# Switching time of an exponential-rate cell under a sinusoidal voltage

## 1. Premises and conventions

I consider a two-terminal memory cell with a high-resistance state, which I call off, and a low-resistance state, which I call on. The set event is the passage from off to on. The cell is off at $t=0$, and I want the time at which it sets. I work from four premises.

**P1. One-way switching.** The cell moves from off to on at a positive rate $\Gamma$. No process takes it back or undoes progress already made.

**P2. Instantaneous response.** The rate at time $t$ is fixed by the voltage $V(t)$ across the cell at that instant. It depends neither on earlier voltages nor on the progress made so far.

**P3. Exponential law.** The rate is

$$\Gamma(V)=\frac{1}{\tau_0}\,e^{V/V_0}, \tag{1}$$

where $\tau_0$ and $V_0$ are positive constants and the temperature is held fixed. I count $V$ as positive in the polarity that speeds up the set. I take (1) to hold for both signs of $V$, so a negative voltage slows the set without reversing it.

**P4. Imposed sinusoid.** Up to the set event, the voltage across the cell itself is

$$V(t)=V_p\sin\omega t, \tag{2}$$

with amplitude $V_p>0$, angular frequency $\omega>0$ and no dc offset.

I write $P=2\pi/\omega$ for the period, $\theta=\omega t$ for the phase and

$$z=\frac{V_p}{V_0}$$

for the reduced amplitude. An overbar denotes the average over one period. In Section 6 I replace P3 by a law that is even in the voltage, to describe a unipolar cell.

## 2. What I mean by the switching time

A rate can be read deterministically or statistically, and I carry both readings. They share one quantity, the accumulated exposure

$$H(t)=\int_0^t \Gamma\big(V(t')\big)\,dt'. \tag{3}$$

It is dimensionless and starts from zero. By P1 it increases strictly with time.

In the deterministic reading the cell has an internal state $x$ that obeys $dx/dt=\Gamma(V)$ with $x(0)=0$, and it sets when $x$ reaches 1. Integration gives $x(t)=H(t)$. The switching time $t_1$ is therefore the root of

$$H(t_1)=1. \tag{4}$$

In the statistical reading, a cell that is still off at time $t$ sets during the next $dt$ with probability $\Gamma\,dt$. The probability $S(t)$ that it is still off then obeys $dS/dt=-\Gamma S$ with $S(0)=1$, so that $S(t)=e^{-H(t)}$. The set time has the probability density $-dS/dt$, and its mean is

$$\langle t\rangle=-\int_0^\infty t\,\frac{dS}{dt}\,dt=\int_0^\infty e^{-H(t)}\,dt. \tag{5}$$

The second form follows by integration by parts. The boundary term $tS(t)$ vanishes at infinity because the rate never falls below $e^{-z}/\tau_0$, which makes $S$ decay at least exponentially.

My reference case is a constant voltage equal to the peak value $V_p$. Then $H=t\,e^{z}/\tau_0$, and (4) and (5) give the same time,

$$\tau_{\rm dc}=\tau_0\,e^{-z}. \tag{6}$$

## 3. The rate averaged over one cycle

Inserting (2) into (1) and changing the variable from time to phase, I find

$$\overline{\Gamma}=\frac1P\int_0^P\Gamma\,dt=\frac{1}{\tau_0}\,\frac{1}{2\pi}\int_0^{2\pi}e^{z\sin\theta}\,d\theta. \tag{7}$$

The frequency has dropped out, because the fraction of a cycle spent in any voltage interval does not depend on how fast the cycle is run.

To evaluate the integral I expand the exponential in powers of $z\sin\theta$. The $n$th term is bounded in magnitude by $z^n/n!$, and these bounds have a finite sum. By the Weierstrass test the series converges uniformly in $\theta$, so I may integrate it term by term:

$$\frac{1}{2\pi}\int_0^{2\pi}e^{z\sin\theta}\,d\theta=\sum_{n=0}^\infty\frac{z^n}{n!}\,m_n,\qquad m_n=\frac{1}{2\pi}\int_0^{2\pi}\sin^n\theta\,d\theta.$$

The shift $\theta\to\theta+\pi$ reverses the sign of the sine and leaves an integral over a full period unchanged. Hence $m_n=0$ for odd $n$.

For even $n\ge2$ I write $\sin^n\theta=\sin^{n-1}\theta\,\sin\theta$ and integrate by parts. The boundary term vanishes by periodicity, which leaves

$$m_n=\frac{n-1}{2\pi}\int_0^{2\pi}\sin^{n-2}\theta\,\cos^2\theta\,d\theta=(n-1)\,(m_{n-2}-m_n).$$

Solving for $m_n$ gives $m_n=m_{n-2}\,(n-1)/n$. Starting from $m_0=1$, I obtain

$$m_{2k}=\frac{1\cdot3\cdots(2k-1)}{2\cdot4\cdots(2k)}=\frac{(2k)!}{4^k\,(k!)^2}.$$

The factor $(2k)!$ cancels the factorial of the exponential series, and

$$\frac{1}{2\pi}\int_0^{2\pi}e^{z\sin\theta}\,d\theta=\sum_{k=0}^\infty\frac{(z/2)^{2k}}{(k!)^2}=I_0(z). \tag{8}$$

The series in (8) is the definition of the modified Bessel function of the first kind and order zero. The mean rate is thus

$$\overline{\Gamma}=\frac{I_0(z)}{\tau_0}. \tag{9}$$

## 4. From the mean rate to the switching time

I define $\tau_{\rm ac}=1/\overline{\Gamma}$ and now bound its distance from the two switching times of Section 2. The exposure gained in one cycle is

$$\eta=\overline{\Gamma}P=\frac{P}{\tau_{\rm ac}}.$$

Since the rate is periodic, every interval of length $P$ adds this same amount:

$$H(t+P)=H(t)+\eta,\qquad H(nP)=n\eta\quad(n=0,1,2,\dots). \tag{10}$$

**Deterministic reading.** Let $n$ be the integer part of $1/\eta$, so that $n\eta\le1<(n+1)\eta$. By (10) this says $H(nP)\le H(t_1)<H\big((n+1)P\big)$. Because $H$ increases strictly, $t_1$ lies in the interval $nP\le t<(n+1)P$. Multiplying $n\eta\le1<(n+1)\eta$ by $P/\eta$ shows that $\tau_{\rm ac}$ lies in the same interval. Therefore

$$|t_1-\tau_{\rm ac}|<P. \tag{11}$$

**Statistical reading.** Equation (10) gives $S(t+P)=e^{-\eta}S(t)$. I cut the integral (5) into whole cycles and sum the resulting geometric series:

$$\langle t\rangle=\sum_{n=0}^\infty e^{-n\eta}\int_0^P S\,dt=\frac{1}{1-e^{-\eta}}\int_0^P S\,dt. \tag{12}$$

Inside the first cycle $e^{-\eta}<S<1$, so the last integral lies between $Pe^{-\eta}$ and $P$. It follows that

$$\frac{P}{e^{\eta}-1}<\langle t\rangle<\frac{P}{1-e^{-\eta}}.$$

The width of this interval is $P$, since

$$\frac{1}{1-e^{-\eta}}-\frac{1}{e^{\eta}-1}=\frac{e^\eta-1}{e^\eta-1}=1.$$

The interval also contains $\tau_{\rm ac}=P/\eta$, because $1-e^{-\eta}<\eta<e^\eta-1$ for every positive $\eta$. Therefore

$$|\langle t\rangle-\tau_{\rm ac}|<P. \tag{13}$$

**The many-cycle law.** Dividing (11) and (13) by $\tau_{\rm ac}$, I see that both switching times differ from $\tau_{\rm ac}$ by a fraction smaller than $\eta$. The number $1/\eta$ counts the cycles contained in $\tau_{\rm ac}$. When this number is large, both readings give

$$\boxed{\;\tau_{\rm ac}=\frac{\tau_0}{I_0(V_p/V_0)}\;},\qquad \eta=\frac{2\pi I_0(z)}{\omega\tau_0}\ll1. \tag{14}$$

The frequency enters the condition in (14) but not the time itself. A different starting phase changes neither the average over a full period nor the steps from (10) to (13), so the result and its error bound hold for any starting phase.

The same argument fixes the distribution of set times. During the cycle that begins at $nP$, both $H(t)$ and $t/\tau_{\rm ac}$ lie between $n\eta$ and $(n+1)\eta$. They differ by less than $\eta$, and so

$$e^{-\eta}<S(t)\,e^{t/\tau_{\rm ac}}<e^{\eta}.$$

As $\eta\to0$, the set time becomes exponentially distributed with mean $\tau_{\rm ac}$.

## 5. Comparison with dc stress at the peak voltage

From (6) and (14), the ratio of the two times is

$$R(z)=\frac{\tau_{\rm ac}}{\tau_{\rm dc}}=\frac{e^z}{I_0(z)}. \tag{15}$$

To study it I measure the phase from the crest, $\varphi=\theta-\pi/2$, so that $\sin\theta=\cos\varphi$. The integrand of (8) is periodic and even in $\varphi$, which gives

$$\frac1R=e^{-z}I_0(z)=\frac1\pi\int_0^\pi e^{-z(1-\cos\varphi)}\,d\varphi. \tag{16}$$

For $\varphi>0$ the integrand is below 1 and decreases as $z$ grows. Hence $R$ exceeds 1 and increases with the amplitude. The series (8) also shows that $I_0(z)>1$. Together these give $\tau_{\rm dc}<\tau_{\rm ac}<\tau_0$: the sinusoid sets the cell more slowly than its peak voltage would, but faster than zero voltage would, although its own mean is zero.

For large $z$ I split (16) at $\varphi=\pi/2$. Beyond that point $1-\cos\varphi\ge1$, so the outer part contributes at most $e^{-z}/2$. In the inner part, which I call $J$, I substitute

$$u=\sqrt{2z}\,\sin\frac\varphi2,\qquad z(1-\cos\varphi)=u^2,\qquad d\varphi=\sqrt{\frac2z}\;\frac{du}{\sqrt{1-u^2/(2z)}}.$$

The upper limit becomes $u=\sqrt z$, and

$$J=\frac1\pi\sqrt{\frac2z}\int_0^{\sqrt z}\frac{e^{-u^2}\,du}{\sqrt{1-u^2/(2z)}}. \tag{17}$$

On this range the quantity $w=u^2/(2z)$ does not exceed $1/2$. I write

$$(1-w)^{-1/2}=1+\frac w2+r(w).$$

All coefficients of this binomial series are positive, so $r(w)/w^2$ increases with $w$. At $w=1/2$ it equals $4\sqrt2-5$, which is less than 1. Thus $0\le r(w)\le w^2$ throughout the range of integration.

I need three Gaussian integrals:

$$\int_0^\infty e^{-u^2}du=\frac{\sqrt\pi}{2},\qquad\int_0^\infty u^2e^{-u^2}du=\frac{\sqrt\pi}{4},\qquad\int_0^\infty u^4e^{-u^2}du=\frac{3\sqrt\pi}{8}.$$

In the terms $1$ and $w/2$ I extend the upper limit of (17) to infinity. For $z\ge1$ the piece added to the integral is smaller than

$$\int_{\sqrt z}^\infty u\,(1+u^2)\,e^{-u^2}du=\frac{z+2}{2}\,e^{-z}.$$

This piece and the outer part of (16) both fall faster than any power of $1/z$.

The term $1$ now contributes $(1/\pi)\sqrt{2/z}\,(\sqrt\pi/2)=1/\sqrt{2\pi z}$ to $J$. The term $w/2=u^2/(4z)$ contributes $1/(8z)$ times as much. The remainder $r$ contributes at most $3/(16z^2)$ times as much. Collecting them, I have

$$I_0(z)=\frac{e^z}{\sqrt{2\pi z}}\left[1+\frac{1}{8z}+O(z^{-2})\right].$$

Inverting the bracket and using (15) gives

$$\boxed{\;\frac{\tau_{\rm ac}}{\tau_{\rm dc}}=\sqrt{2\pi z}\,\left[1-\frac{1}{8z}+O(z^{-2})\right]\;},\qquad z\gg1. \tag{18}$$

To leading order, the ac switching time exceeds the dc time at $V_p$ by the factor $\sqrt{2\pi z}$.

I can restate (18) as a pulse width. A rectangular pulse of height $V_p$ and length $\Delta t$ supplies the exposure $\Delta t/\tau_{\rm dc}$. Setting this equal to the exposure $P/\tau_{\rm ac}$ of one cycle gives

$$\Delta t=\frac PR\simeq\frac1\omega\sqrt{\frac{2\pi}{z}}.$$

Each cycle therefore acts like one pulse at the peak voltage, and the fraction of the period that this pulse fills shrinks as $z^{-1/2}$.

I can also restate it as a voltage. The constant voltage $V_{\rm eq}$ that gives the same switching time satisfies $e^{V_{\rm eq}/V_0}=I_0(z)$, so

$$V_{\rm eq}=V_0\ln I_0(z)\simeq V_p-\frac{V_0}{2}\ln(2\pi z).$$

The ratio $V_{\rm eq}/V_p$ tends to 1 as $z$ grows, because $\ln(2\pi z)/z$ tends to zero.

## 6. A unipolar cell

I call a cell unipolar when either polarity sets it, and I take the two polarities to act equally. The rate must then be even in $V$, which (1) is not. I replace P3 by the following premise.

**P3′. Two mirror-image channels.** The cell can set through either of two independent one-way channels, one with the rate $\Gamma(V)$ and the other with the rate $\Gamma(-V)$. Both lead to the on state, so their rates add:

$$\Gamma_u(V)=\frac{e^{V/V_0}+e^{-V/V_0}}{\tau_0}=\frac{2}{\tau_0}\cosh\frac{V}{V_0}. \tag{19}$$

The shift $\theta\to\theta+\pi$ turns the second channel into the first, so each has the mean rate (9). The many-cycle time and the dc time at $V_p$ are then

$$\tau_{\rm ac}^{u}=\frac{\tau_0}{2I_0(z)},\qquad\tau_{\rm dc}^{u}=\frac{\tau_0}{2\cosh z}. \tag{20}$$

The argument of Section 4 needs a continuous, positive, periodic rate, and (19) provides one with period $P/2$. The bounds (11) and (13) therefore hold with $P/2$ in place of $P$. The relative error of $\tau_{\rm ac}^u$ is below the exposure per half cycle,

$$\eta_u=\frac{P}{2\tau_{\rm ac}^u}. \tag{21}$$

The ratio of the two times in (20) is

$$R_u=\frac{\cosh z}{I_0(z)}=\frac{1+e^{-2z}}{2}\,R(z)=\sqrt{\frac{\pi z}{2}}\,\left[1-\frac{1}{8z}+O(z^{-2})\right]. \tag{22}$$

At large $z$ the unipolar factor is half of $\sqrt{2\pi z}$. The second channel doubles the mean ac rate, since there are now two effective crests per cycle, whereas it raises the dc rate by the fraction $e^{-2z}$.

Both ratios rise from 1 at small amplitude and merge with their square-root laws at large amplitude, where they run parallel, a factor of 2 apart. I plot the full $R$ and $R_u$, which depend on $z$ alone, on logarithmic axes together with the leading terms of (18) and (22). The vertical line marks $z$ = 9.51, the reduced amplitude of the model cell in Section 7.

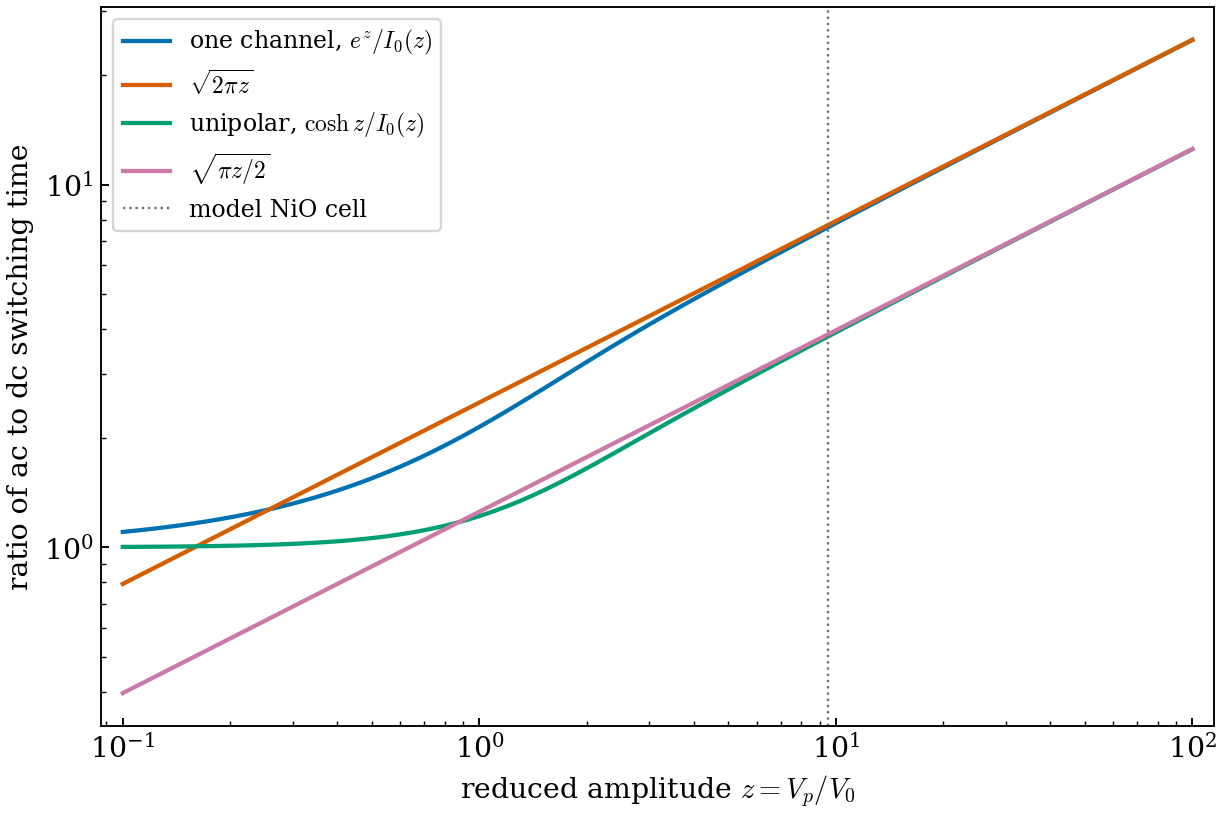

The same large-$z$ factor follows from the even law $e^{|V|/V_0}/\tau_0$. This law equals (19) minus $e^{-|V|/V_0}/\tau_0$, so its cycle average is $[2I_0(z)-D(z)]/\tau_0$, with

$$D(z)=\frac2\pi\int_0^{\pi/2}e^{-z\sin\theta}\,d\theta\le\frac2\pi\int_0^{\pi/2}e^{-2z\theta/\pi}\,d\theta=\frac{1-e^{-z}}{z}<\frac1z.$$

Here I used $\sin\theta\ge2\theta/\pi$, which holds because the sine is concave on this interval. The mean rates of the two even laws thus differ by a fraction smaller than $1/[2zI_0(z)]$, and their dc rates by a fraction no larger than $e^{-2z}$. Both fractions fall exponentially with $z$, so the expansion in (22) serves for either law.

The range of validity is that of the premises. Equation (14) rests on P1 to P4 and $\eta\ll1$. The ac time in (20) rests on P1, P2, P3′, P4 and $\eta_u\ll1$. The expansions in (18) and (22) need $z\gg1$ in addition.

## 7. Illustration: unipolar set of a model NiO cell

I model the off state as a conducting filament interrupted by a NiO gap of assumed thickness $d$ = 3 nm. I assume that the whole voltage drops across this gap and produces the uniform field $V/d$.

I further assume that the set is triggered by one irreversible hop of a defect on the oxygen sublattice, either along the field or against it, and that no other hop contributes. These two hops are the channels of P3′. The defect carries an assumed charge $q$ of 2 elementary charges and faces an assumed zero-field barrier $E_a$ = 0.9 eV. All the times below rest on these assumptions and belong to the model, not to NiO as a material.

For the hop length I take the nearest-neighbour distance of the face-centred cubic oxygen sublattice of rock salt, $s=a/\sqrt2$, and I assume the hop to be parallel to the field axis. The compiled lattice constant $a$ = 4.171 Å (Liu 2019) gives $s$ = 2.95 Å. I assume that the attempt frequency is that of the transverse optical phonon, $\nu=c\tilde\nu$, where $c$ is the speed of light. The compiled wavenumber $\tilde\nu$ = 392 cm⁻¹ (AVS 60th International Symposium 2013) gives $\nu$ = 1.18 × 10¹³ s⁻¹.

I place the saddle point halfway along the hop and assume that the field shifts its energy by the electrostatic work $qsV/(2d)$. With Arrhenius rates at temperature $T$, and $k_B$ for Boltzmann's constant, the two channels have

$$\Gamma_\pm=\nu\exp\left[-\frac{E_a\mp qsV/(2d)}{k_BT}\right].$$

Their sum has the form (19), with

$$\tau_0=\frac1\nu\,e^{E_a/k_BT},\qquad V_0=\frac{2k_BT\,d}{qs}.$$

At $T$ = 300 K these are $\tau_0$ = 112 s and $V_0$ = 0.263 V.

I drive the cell with the amplitude $V_p$ = 2.5 V at the frequency $\omega/2\pi$ = 10 kHz. The reduced amplitude is $z$ = 9.51, and $I_0(z)$ = 1770. At a crest the barrier is lowered by 0.246 eV, which is less than $E_a$, so both barriers stay positive throughout the cycle.

The table gives the results for the unipolar cell beside those for the same cell with one channel removed.

| Quantity | One channel, (14) and (18) | Unipolar, (20) and (22) |
|---|---|---|
| dc time at $V_p$ (ms) | 8.32 | 8.32 |
| Many-cycle ac time (ms) | 63.4 | 31.7 |
| Ratio from the Bessel function | 7.622 | 3.811 |
| Ratio from the leading square root | 7.729 | 3.864 |
| Ratio with the factor $1-1/(8z)$ | 7.627 | 3.814 |

The leading square root overestimates the unipolar ratio by 1.4 %. Including the factor $1-1/(8z)$ reduces the excess to 0.070 %.

The unipolar ac time spans 317 cycles, so (21) bounds its relative error by 0.16 %. As a check I solve (4) with the rate (19) by numerical quadrature, counting whole half cycles and locating the root within the last one. This gives $t_1$ = 31.724 ms, against $\tau_{\rm ac}^u$ = 31.722 ms. The difference is smaller than the half period of 0.050 ms, as the bound requires.

By (19) and (20), the constant voltage that gives the unipolar cell the mean set time $\tau_{\rm ac}^u$ is $V_0\,\mathrm{arcosh}\,I_0(z)$ = 2.15 V. It lies between the peak value and the root-mean-square value $V_p/\sqrt2$ = 1.77 V. The mean set time of the model cell under the sinusoid is, to within half a period, 31.7 ms, which is 3.81 times the mean of 8.32 ms at constant peak voltage.